# Monocrystalline yield of a square ingot with grains advancing from the walls

## Statement

A silicon ingot of square cross-section, with width $W$ and height $H$, solidifies upwards from a single-crystal seed that covers its whole base. Parasitic grains start at the foot of the four side walls and advance inwards at a constant angle $\varphi$ to the vertical. The **monocrystalline yield** $Y$ is the volume of the single crystal divided by the volume $W^2H$ of the ingot. Under the premises listed below, it depends on $W$, $H$ and $\varphi$ through the combination

$$
s=\frac{H\tan\varphi}{W}, \tag{1}
$$

which is the inward displacement of one grain boundary over the full height, in units of the width. The yield is

$$
Y=1-2s+\frac{4}{3}s^2 \qquad \left(0<s\le \tfrac12\right). \tag{2}
$$

For $s<1/2$ the single crystal is a truncated square pyramid. At $s=1/2$ it is a complete pyramid that closes to a point at the top of the ingot, and $Y=1/3$. For larger $s$ it closes below the top, and Eq. (2) is replaced by

$$
Y=\frac{1}{6s} \qquad \left(s\ge \tfrac12\right). \tag{3}
$$

## Premises and conventions

1. **Shape.** The solid ingot occupies $|x|\le W/2$, $|y|\le W/2$, $0\le z\le H$, with the $z$ axis pointing upwards along its centre line. The side walls are vertical.
2. **Seed.** The plane $z=0$ is the upper surface of the seed at the start of growth, and it is monocrystalline from wall to wall. The seed is counted neither in $H$ nor in any volume.
3. **Front.** The solidification front is a horizontal plane that rises from $z=0$ to $z=H$. Grain boundaries do not move in the solid behind it.
4. **Wall grains.** The grains from each wall fill the space between that wall and a boundary which meets the front in a straight line parallel to the wall. The line starts on the wall at $z=0$ and moves inwards as the front rises. The boundary makes the angle $\varphi$ with the vertical, measured in a vertical plane perpendicular to the wall. This angle is the same for all four walls and at all heights, and $0<\varphi<\pi/2$.
5. **No other grains.** A point belongs to the single crystal if it lies on the inner side of all four boundaries, each continued across the whole ingot. Every other point is parasitic, whichever wall its grain came from.

These five premises are the range of validity of the results. The angle $\varphi$ is a parameter of the model, and it is taken in radians in derivatives.

## Derivation

### Step 1. Position of one boundary

Let $\delta(z)$ be the horizontal distance from a wall to its boundary at height $z$. By premise 4, a rise $dz$ of the front moves the boundary inwards by $\tan\varphi\,dz$, and by premise 3 the position so reached is preserved in the solid. Hence

$$
\frac{d\delta}{dz}=\tan\varphi,\qquad \delta(0)=0,
$$

and, because $\varphi$ is constant,

$$
\delta(z)=z\tan\varphi . \tag{4}
$$

Time does not appear in Eq. (4), so at a given angle the shape of the boundary is independent of the speed of the front. Each boundary is a plane through the bottom edge of its wall.

### Step 2. Cross-section of the single crystal

The boundaries from the walls at $x=\pm W/2$ lie at $x=\pm(W/2-\delta)$, and those from the other two walls lie at $y=\pm(W/2-\delta)$. By premise 5, the single crystal consists of the points that satisfy both

$$
|x|\le \frac W2-z\tan\varphi \quad\text{and}\quad |y|\le \frac W2-z\tan\varphi . \tag{5}
$$

At a fixed height these conditions define a centred square of side

$$
w(z)=W-2z\tan\varphi , \tag{6}
$$

provided this expression is not negative. The factor 2 arises because two opposite boundaries shorten each side. The square shrinks to a point at the **closure height**

$$
z_c=\frac{W}{2\tan\varphi}=\frac{H}{2s}. \tag{7}
$$

Above $z_c$ the right-hand sides in Eq. (5) are negative, no point satisfies the conditions, and the cross-section is wholly parasitic. Equation (6) therefore holds over the whole ingot when $z_c\ge H$, which by Eq. (7) is equivalent to $s\le 1/2$.

### Step 3. Integration over the height

Take $s\le 1/2$. The volume $V_m$ of the single crystal is the integral of its cross-sectional area:

$$
V_m=\int_0^H w(z)^2\,dz=\int_0^H\left(W^2-4Wz\tan\varphi+4z^2\tan^2\varphi\right)dz .
$$

Integration term by term gives

$$
V_m=W^2H-2WH^2\tan\varphi+\frac43H^3\tan^2\varphi .
$$

Division by the ingot volume $W^2H$ leaves

$$
Y=1-2\,\frac{H\tan\varphi}{W}+\frac43\left(\frac{H\tan\varphi}{W}\right)^2 ,
$$

which is Eq. (2) with $s$ defined by Eq. (1).

In terms of the reduced height $u=z/H$, the monocrystalline fraction of a horizontal section is $(w/W)^2=(1-2su)^2$, and the yield is the mean of this fraction over the height. Integrating without expanding the square gives a second form of Eq. (2):

$$
Y=\int_0^1(1-2su)^2\,du=\frac{1-(1-2s)^3}{6s}. \tag{8}
$$

### Step 4. Meaning of the separate terms

The same result follows from counting the parasitic volume. The region between one wall and its boundary is a wedge of length $W$, whose triangular section has height $H$ and top width $H\tan\varphi$. Its volume is

$$
V_1=\frac12WH^2\tan\varphi=\frac s2\,W^2H .
$$

The wedges of two adjacent walls overlap along their common corner. At height $z$ the overlap is a square of side $\delta(z)$, so its volume is

$$
V_2=\int_0^H z^2\tan^2\varphi\,dz=\frac13H^3\tan^2\varphi=\frac{s^2}{3}\,W^2H .
$$

For $s\le 1/2$ the wedges of opposite walls share no volume, because $2\delta(z)\le W$ at every height. Any three wedges include an opposite pair, so three or four wedges share no volume either. The inclusion–exclusion principle then gives the parasitic volume as $4V_1-4V_2$, and

$$
1-Y=\frac{4V_1-4V_2}{W^2H}=2s-\frac43s^2 ,
$$

in agreement with Eq. (2). The term $-2s$ in the yield is thus the loss to four wedges. The term $+4s^2/3$ restores the four corner regions that the wedges count twice.

### Step 5. Closure below the top

For $s\ge 1/2$ the integral of the cross-section ends at $z_c$. Writing $w=W(1-z/z_c)$,

$$
V_m=W^2\int_0^{z_c}\left(1-\frac{z}{z_c}\right)^2dz=\frac13W^2z_c=\frac{W^3}{6\tan\varphi}. \tag{9}
$$

Division by $W^2H$ gives Eq. (3). The volume in Eq. (9) does not contain $H$, so growth beyond the closure height adds no single crystal.

By Eq. (8), the polynomial of Eq. (2) differs from Eq. (3) by

$$
1-2s+\frac43s^2-\frac{1}{6s}=\frac{(2s-1)^3}{6s}. \tag{10}
$$

For $s>1/2$ this difference is positive, so the polynomial would overstate the yield there: it counts the square of a negative side $w$ as monocrystalline area. Since the difference has a triple zero at $s=1/2$, the two branches join with equal values, slopes and second derivatives. The value and slope at the junction are

$$
Y=\frac13,\qquad \frac{dY}{ds}=-\frac23 . \tag{11}
$$

### Step 6. Height allowed by a required yield

On the first branch $dY/ds=-2+8s/3$, which is negative for $s\le 1/2$. On the second branch $dY/ds=-1/(6s^2)$, which is negative as well. The yield therefore falls strictly as $s$ grows: it falls with increasing height or angle and rises with increasing width.

The yield $Y$ is plotted against $s$, a single curve for all widths, heights and angles, together with the polynomial of Eq. (2) continued beyond its range. The two branches join smoothly at $s=1/2$ and $Y=1/3$, where the single crystal closes at the top of the ingot. For larger $s$ the yield keeps falling as $1/(6s)$, whereas the polynomial overstates it and rises again beyond $s=3/4$.

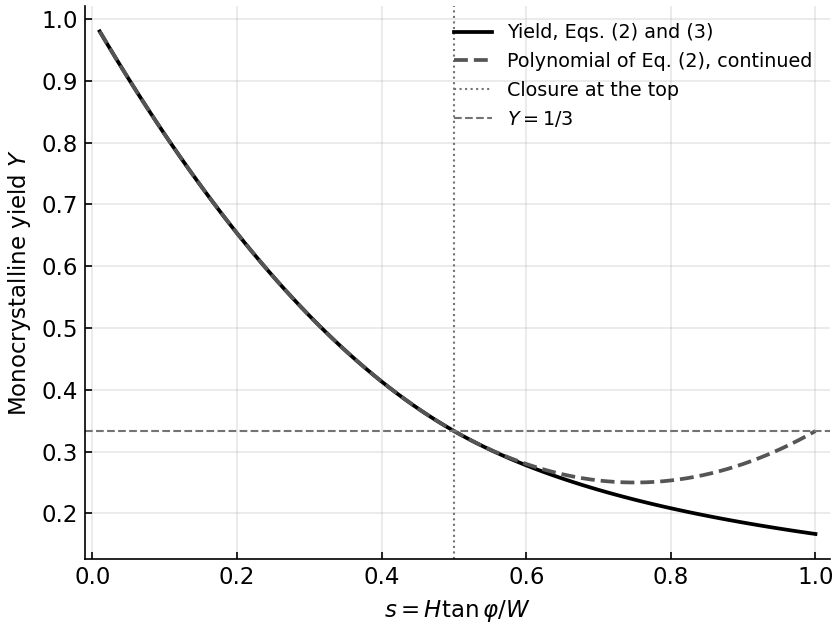

A required yield $Y_*$ with $1/3\le Y_*<1$ is consequently reached at one value $s_*$ on the first branch. Equation (2) gives the quadratic equation $\tfrac43s_*^2-2s_*+1-Y_*=0$. Its larger root is at least $3/4$ and lies outside that branch, so the smaller root applies:

$$
s_*=\frac34\left(1-\sqrt{\frac{4Y_*-1}{3}}\right). \tag{12}
$$

The requirement $Y\ge Y_*$ is met by heights up to $s_*W/\tan\varphi$.

## The ingot that closes at the top

At $s=1/2$ the closure height equals the ingot height, and Eq. (1) fixes the aspect ratio:

$$
\frac HW=\frac{1}{2\tan\varphi}. \tag{13}
$$

Such an ingot is taller than it is wide when $\tan\varphi<1/2$. Its yield is $1/3$ whatever the angle, the ratio of a pyramid to the prism with the same base and height. In the count of Step 4, each wedge now has $1/4$ of the ingot volume and each corner overlap has $1/12$. The first two terms of Eq. (2) cancel, and the yield equals the corner term.

**Sensitivity to the angle.** At fixed $W$ and $H$, Eq. (1) gives $ds/d\varphi=H/(W\cos^2\varphi)=2s/\sin 2\varphi$. The chain rule and Eq. (11) then give, at $s=1/2$,

$$
\frac{dY}{d\varphi}=-\frac{2}{3\sin 2\varphi}. \tag{14}
$$

**Distribution over the height.** Consider a level $h=\eta H$ with $0<\eta\le 1$. By Eqs. (6) and (13), the single crystal there has the side $W(1-\eta)$ and takes up the fraction $(1-\eta)^2$ of the section. The share of its total volume that lies below this level is

$$
G(\eta)=3\int_0^\eta(1-u)^2\,du=1-(1-\eta)^3 . \tag{15}
$$

The part below the level is itself an ingot that satisfies the premises, with $s=\eta/2$. By Eq. (2) its yield is

$$
Y_{\mathrm{part}}(\eta)=1-\eta+\frac{\eta^2}{3}. \tag{16}
$$

The lower half thus holds $7/8$ of the single crystal and has a yield of $7/12$.

**Largest monocrystalline block.** Let a block with vertical sides and horizontal ends be cut wholly from the single crystal, with its top at $h=\eta H$. Its top face must fit into the square of side $W(1-\eta)$, and its height cannot exceed $h$. The square block of this side that stands on the seed attains both bounds, and it lies within the single crystal because $w(z)$ increases downwards. Its fraction of the ingot volume is

$$
B(\eta)=\eta(1-\eta)^2,\qquad \frac{dB}{d\eta}=(1-\eta)(1-3\eta). \tag{17}
$$

The derivative is positive for $\eta<1/3$ and negative for $1/3<\eta<1$. The largest block therefore has height $H/3$ and side $2W/3$. It contains $4/27$ of the ingot, which is $4/9$ of the single crystal.

## Numerical illustration

Take a model silicon ingot of width $W$ = 150 mm, with an assumed boundary angle $\varphi$ = 10°, grown to the height at which the single crystal closes. The following values are those of the model with this assumed angle.

Equation (13) gives a height of 425 mm and an aspect ratio of 2.84. The ingot volume is 9570 cm³. Each wall wedge has a volume of 2390 cm³ and each corner overlap 798 cm³, so the parasitic volume $4V_1-4V_2$ is 6380 cm³. The single crystal has a volume of 3190 cm³, and the yield from Eq. (2) is 33.3 %.

Equations (6), (15) and (16) give the state of the ingot at four levels.

| $\eta$ | Height $h$ (mm) | Side $w$ (mm) | Monocrystalline fraction of the section | Share $G$ below the level | Yield $Y_{\mathrm{part}}$ below the level |
|---|---|---|---|---|---|
| 1/4 | 106 | 112.5 | 0.5625 | 0.578 | 0.771 |
| 1/2 | 213 | 75.0 | 0.2500 | 0.875 | 0.583 |
| 3/4 | 319 | 37.5 | 0.0625 | 0.984 | 0.438 |
| 1 | 425 | 0 | 0 | 1 | 0.333 |

By Eq. (14), the yield of this ingot falls with the angle at a rate of 3.4 percentage points per degree. With the same dimensions and an angle of 9.0°, the parameter $s$ is 0.449, the single crystal reaches the top with a side of 15.3 mm, and Eq. (2) gives a yield of 37.1 %. At 11° the parameter is 0.551, the crystal closes at a height of 386 mm, and Eq. (3) gives 30.2 %.

At the assumed angle of 10°, a required yield of 0.75 corresponds by Eq. (12) to $s_*$ = 0.138, and it is met by the lowest 117 mm of the ingot. The largest wholly monocrystalline block with vertical sides is 100 mm wide and 142 mm high. Its volume is 1420 cm³, or 14.8 % of the ingot.